Dear colleague,

From four voltages on a DRAM cell being written with a 1, you can infer both the threshold voltage $V_T$ and the transconductance parameter $k$ of its access transistor. The readings below were made up for this exercise and rounded to the millivolt.

**The problem**

The word line is not boosted: gate and bit line both sit at $V_{DD}$ = 1.2 V from $t=0$, when the cell is at zero volts. The cell capacitance is $C$ = 25 fF, with a standard error of 1 fF.

| Time $t$ (ns) | Cell voltage $V$ (V) |
|---|---|
| 1 | 0.348 |
| 2 | 0.473 |
| 4 | 0.577 |
| 8 | 0.649 |

Each voltage has an independent standard error $\sigma_V$ = 1 mV, rounding included. Times and $V_{DD}$ are taken as free of error. Find $V_T$ and $k$, with their standard errors.

**The charging law**

I take $C$ and $V_T$ as constant, so body effect is left out, and I neglect leakage. Let $A=V_{DD}-V_T$ and let $u=A-V$ be the deficit. The gate overdrive is $u$, and the drain-source voltage is $u+V_T$. For $V_T>0$ the transistor is therefore saturated, and the square law gives

$$C\frac{du}{dt}=-\frac{k}{2}u^2 .$$

Dividing by $u^2$ and integrating from $u(0)=A$,

$$\frac1u=\frac1A+\frac{kt}{2C},\qquad u(t)=\frac{A}{1+kAt/(2C)} .$$

For $t\gg 2C/(kA)$ this becomes $u\simeq 2C/(kt)$: doubling the time halves the deficit, and the starting value drops out.

**Inverting it**

Substituting $V=A-u$ and rearranging gives a straight line in $t$:

$$\frac{t}{V}=\frac{2C}{kA^2}+\frac{t}{A}.$$

Two readings fix it. I use the first, $(t_a,V_a)$, and the last, $(t_b,V_b)$, and keep the middle two as a check:

$$A=\frac{t_b-t_a}{t_b/V_b-t_a/V_a},\qquad k=\frac{2C\,V_a}{t_a\,A\,(A-V_a)} .$$

These give $A$ = 740.5 mV, hence $V_T=V_{DD}-A$ = 459.5 mV, and $k$ = 59.9 µA/V².

**Checking the law**

At the two middle times the fitted law predicts 473.5 mV and 577.6 mV. Both lie within one $\sigma_V$ of your readings.

Now try an exponential rise, $V=B(1-e^{-t/\tau})$, with $B$ and $\tau$ chosen to pass through the same first and last readings. At 2 ns it predicts 509.8 mV, which misses the reading by more than ten $\sigma_V$. With the same number of free parameters, the algebraic law describes these data and the exponential does not.

Where do the two laws part company if both must pass through the first and last readings? The plot shows the cell voltage against time for each, with your four readings; the square-law curve has $A$ = 740.5 mV, $k$ = 59.9 µA/V² and $C$ = 25 fF. Between the two shared readings the exponential runs above the square law and passes over both middle readings, then flattens while the square law is still climbing.

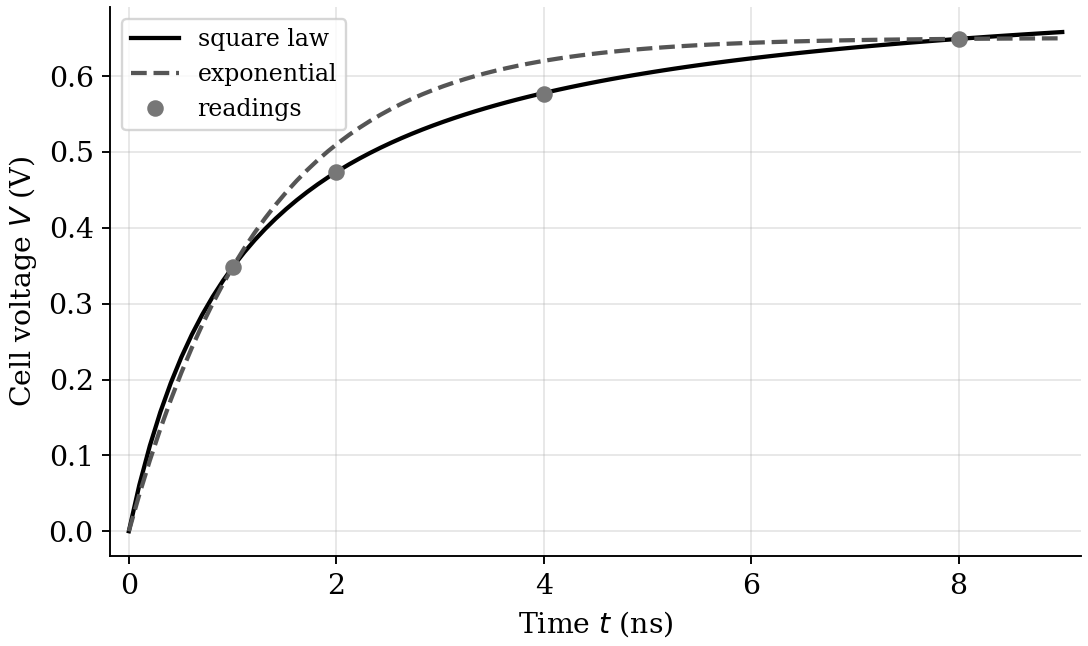

**How the errors carry through**

Differentiating the formula for $A$ gives

$$dA=\alpha_b\,dV_b-\alpha_a\,dV_a,\qquad \alpha_j=\frac{A^2t_j}{(t_b-t_a)V_j^2}.$$

Here $\alpha_a$ = 0.647 and $\alpha_b$ = 1.49. Since $V_{DD}$ is exact and the reading errors are independent,

$$\sigma_{V_T}=\sigma_A=\sigma_V\sqrt{\alpha_a^2+\alpha_b^2}.$$

For $k$, take the logarithmic differential and include the dependence through $A$:

$$\frac{dk}{k}=\frac{dC}{C}+(\beta+g\alpha_a)\,dV_a-g\alpha_b\,dV_b,$$

$$\beta=\frac{A}{V_a(A-V_a)},\qquad g=\frac{2A-V_a}{A(A-V_a)}.$$

With the error of $C$ independent of the voltage errors,

$$\left(\frac{\sigma_k}{k}\right)^2=\left(\frac{\sigma_C}{C}\right)^2+\sigma_V^2\left[(\beta+g\alpha_a)^2+(g\alpha_b)^2\right].$$

The voltages contribute 0.98 percent to $\sigma_k/k$ and the capacitance 4.0 percent. To sharpen $k$, measure $C$ better first; that would leave $V_T$ unchanged, because $C$ does not enter $A$.

The coefficients $\alpha_j$, $\beta$ and $g$ are positive for $0<V_a<A$. A voltage error therefore shifts $A$ and $k$ in opposite directions, and $V_T$ and $k$ in the same direction. Their errors are correlated and should be carried forward together.

**Where the tail ends**

The square law needs a lower limit in $u$. As a model, let the subthreshold current vary as $e^{u/v_s}$, with an assumed $v_s$ = 35 mV, and join the square law with equal current and equal slope. The logarithmic slopes are $2/u$ and $1/v_s$, so the join lies at $u_*=2v_s$ = 70 mV. The charging law reaches it at

$$t_*=\frac{2C}{k}\left(\frac1{u_*}-\frac1A\right),$$

which is 10.8 ns. Your last reading has a deficit of 91.5 mV, still on the square-law side. Beyond $t_*$ the exponential current replaces the $2C/(kt)$ tail in this model.

**Result**

- $V_T$ = 459.5 ± 1.6 mV
- $k$ = 59.9 ± 2.5 µA/V²